# Stieltjes imaging: limits and scaling (solution key)

**Premises.** A positive oscillator-strength distribution $df$ above a threshold $I>0$ has moments $S(-k)=\int\varepsilon^{-k}df$. We assume that the discretised continuum reproduces them for $k=0,\dots,2n-1$. They fix an $n$-point Gauss rule in $1/\varepsilon$:

$$\sum_{j=1}^n f_j\,\varepsilon_j^{-k}=S(-k),\qquad \varepsilon_1<\dots<\varepsilon_n .$$

Let $F(\varepsilon)$ be the strength below $\varepsilon$, and $F_j=\sum_{i\le j}f_i$. The Chebyshev–Markov–Stieltjes theorem gives $F_{j-1}\le F(\varepsilon_j)\le F_j$. Differencing the means $\bar F_j=(F_{j-1}+F_j)/2$ estimates $g=df/d\varepsilon$:

$$g_S=\frac{f_j+f_{j+1}}{2(\varepsilon_{j+1}-\varepsilon_j)}\quad\text{at}\quad\bar\varepsilon=\frac{\varepsilon_j+\varepsilon_{j+1}}{2}.$$

For dipole absorption, random orientation and unit ionisation yield, $\sigma=2\pi^2\alpha a_0^2E_h\,g$, with $E_h=1$ in atomic units.

## 1. Find the scales

Put $N=S(0)$ and $y=\varepsilon/I-1$. At fixed spectral shape, $S(-k)\propto NI^{-k}$. The moment equations then give $\varepsilon_j\propto I$, $f_j\propto N$ and $\sigma\propto N/I$. Thus $N$ and $I$ cancel from the ratio $R=g_S/g(\bar\varepsilon)$, which depends on the shape, $n$ and $j$.

## 2. Find the limits of a model spectrum

Model H₂ by an assumed threshold $I$ = 15 eV, an assumed continuum strength $N$ = 2 and the assumed shape

$$g=g_0\frac{\sqrt y}{(1+y)^3},\qquad g_0=\frac{8N}{\pi I}.$$

All numbers below belong to this model. Binomial expansion gives

$$\frac{g}{g_0}\simeq\begin{cases}y^{1/2}(1-3y),&y\ll1,\\ y^{-5/2}(1-3/y),&y\gg1.\end{cases}$$

The leading powers cross at $y=1$, and $g$ peaks at $y=1/5$.

## 3. Construct the rule and its smallest orders

Substitute $y=\tan^2(\theta/2)$, so that $I/\varepsilon=(1+\cos\theta)/2$ and $df=(2N/\pi)\sin^2\theta\,d\theta$ on $0<\theta<\pi$.

Each required moment integrand is a cosine polynomial of degree at most $2n+1$. The trapezoidal rule with step $\delta=\pi/(n+1)$ integrates $\cos m\theta$ without error for $0\le m<2n+2$. It is therefore the Gauss rule:

$$\theta_j=j\delta,\qquad \varepsilon_j=\frac{I}{\cos^2(\theta_j/2)},\qquad f_j=\frac{2N\delta}{\pi}\sin^2\theta_j .$$

For $n=1$, all strength sits at $2I$ and no difference can be formed. For $n=2$, the nodes $4I/3$ and $4I$ carry $N/2$ each. This gives $g_S=3N/(16I)$ at $8I/3$, where $R$ = 1.08.

## 4. Derive the errors at large order

Integration gives $F=(N/\pi)(\theta-\sin\theta\cos\theta)$. Summing the weights as a geometric series gives

$$\bar F_j-F(\varepsilon_j)=\frac{N}{2\pi}(1-\delta\cot\delta)\sin2\theta_j=\frac{N\delta^2}{6\pi}\sin2\theta_j+O(\delta^4).$$

At fixed energy the gap $f_j$ between the bounds thus falls as $1/n$, while the error of their mean is $O(n^{-2})$.

For the density, write $\rho=\sin^2\theta$ and expand about $\theta=(j+\tfrac12)\delta$, with primes denoting $\theta$-derivatives. The ratio is even in $\delta$, so $R=1+K\delta^2+O(\delta^4)$, with

$$K=\frac{\rho''}{8\rho}-\frac{\varepsilon'''}{24\varepsilon'}-\frac{\varepsilon''}{8\varepsilon'}\left(\frac{\rho'}{\rho}-\frac{\varepsilon''}{\varepsilon'}\right).$$

The three terms come from averaging the weights, differencing the energies and shifting the midpoint by $\delta^2\varepsilon''/8$. With $\varepsilon'=\varepsilon\sqrt y$ and $\rho=4y/(1+y)^2$,

$$\boxed{K=\frac{1}{32y}-\frac{19}{48}+\frac{13y}{32}}$$

To this order $y$ may be taken at $\bar\varepsilon$. The two variable terms cross over at $y=1/\sqrt{13}$, the minimum of the convex function $K$. The leading error is negative between the zeros $y=(19\pm\sqrt{244})/39$ and positive outside them.

## 5. Treat the edges

The outermost nodes are

$$y_1=\tan^2\frac\delta2\simeq\frac{\delta^2}{4}\left(1+\frac{\delta^2}{6}\right),\qquad y_n=\cot^2\frac\delta2\simeq\frac{4}{\delta^2}-\frac23 .$$

The correction $K\delta^2$ is small for $\delta^2\ll y\ll\delta^{-2}$. The crossovers $y\sim\delta^{\pm2}$ require the limit $\delta\to0$ at fixed node index.

**Threshold.** Here $y_j\simeq(j\delta/2)^2$ and $f_j\simeq2N\delta^3j^2/\pi$. With $q=2j+1$ and $g\simeq g_0\sqrt y$,

$$R\to\sqrt{1+q^{-2}}=1+\frac{1}{2q^2}+\dots$$

**High energy.** Count $l=n+1-j$ from the top, so that $y\simeq4/(l\delta)^2$ and $f\simeq2N\delta^3l^2/\pi$. For the pair $l,l+1$, with $q=2l+1$ and $g\simeq g_0y^{-5/2}$,

$$R\to\frac{(q^2+1)^{7/2}}{q\,(q^2-1)^3}=1+\frac{13}{2q^2}+\dots$$

At large $q$ these corrections match the first and last terms of $K\delta^2$, with $y\simeq(q\delta/4)^{\pm2}$ respectively. The outermost midpoints have $q=3$ and limiting ratios 1.054 at threshold and 2.059 at high energy. Convergence is therefore not uniform over the whole continuum.

## 6. Evaluate the window from 16 to 40 eV

With 1 Mb = $10^{-18}$ cm², the model cross section is 7.93 Mb at the lower end and 2.54 Mb at the upper end. Its peak is 9.64 Mb at 18 eV.

The nodes bracket the window when $\delta$ is smaller than both $\theta$ at its lower end and $\pi-\theta$ at its upper end. This requires $n\ge$ 6.

The coefficient $K$ vanishes at 16.3 and 28.3 eV. It equals 0.100 at the lower end, −0.170 at its minimum (19.2 eV) and 0.300 at the upper end, which sets the largest $|K|$.

The leading error $|K|\delta^2$ stays within a relative tolerance $\eta$ = 0.01 throughout the window if

$$n+1\ge\pi\sqrt{|K|_{\max}/\eta},$$

so $n$ = 17 suffices. For this $n$:

| $j$ | $\bar\varepsilon$ (eV) | Imaged $\sigma$ (Mb) | $R-1$ (%) | $K\delta^2$ (%) |
|---|---|---|---|---|
| 3 | 16.5 | 8.886 | -0.114 | -0.147 |
| 5 | 19.1 | 9.379 | -0.513 | -0.519 |
| 7 | 24.0 | 7.046 | -0.312 | -0.307 |
| 9 | 33.2 | 3.811 | 0.352 | 0.370 |

Every midpoint inside the window ($j=3,\dots,9$) meets the tolerance. At the node $\varepsilon_6$ = 20 eV, the bounds 0.310 and 0.477 enclose the model value $F$ = 0.391. At large $n$, doubling $n+1$ halves the gap between the bounds and quarters the leading density error at fixed energy.

The plot below compares the leading error $K\delta^2$ with the full $R-1$ at the midpoints $j=3,\dots,9$, for $n$ = 17 and $I$ = 15 eV. The points lie close to the curve, which is negative between 16.3 and 28.3 eV, so imaging underestimates the cross section around its peak. Within the window the leading error is largest at the upper end, where it reaches 0.91%, just below the tolerance.

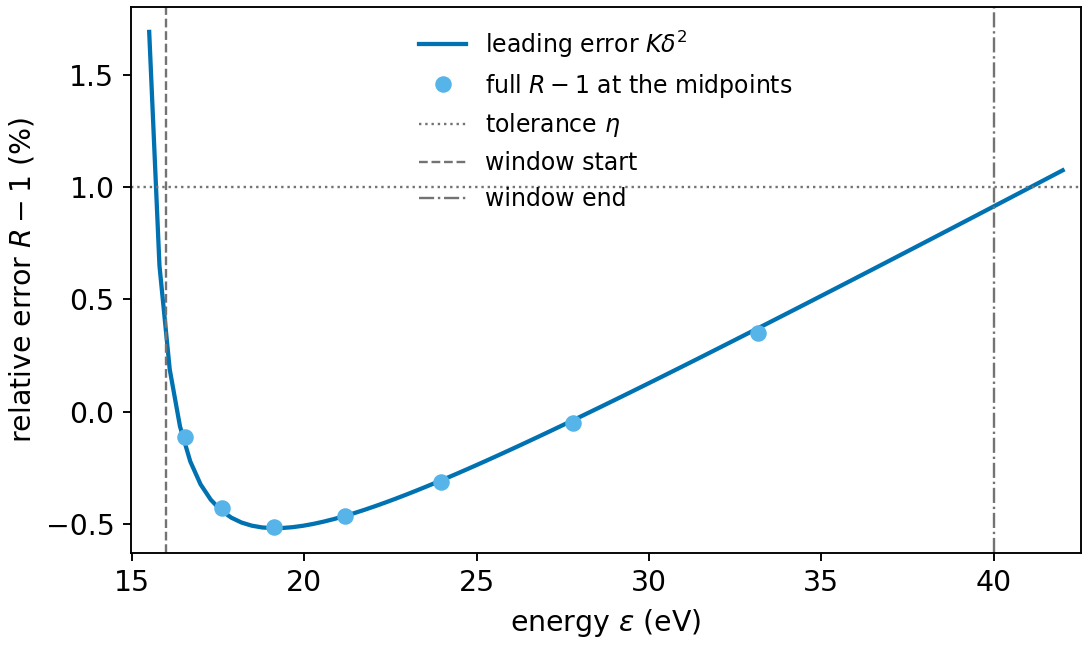

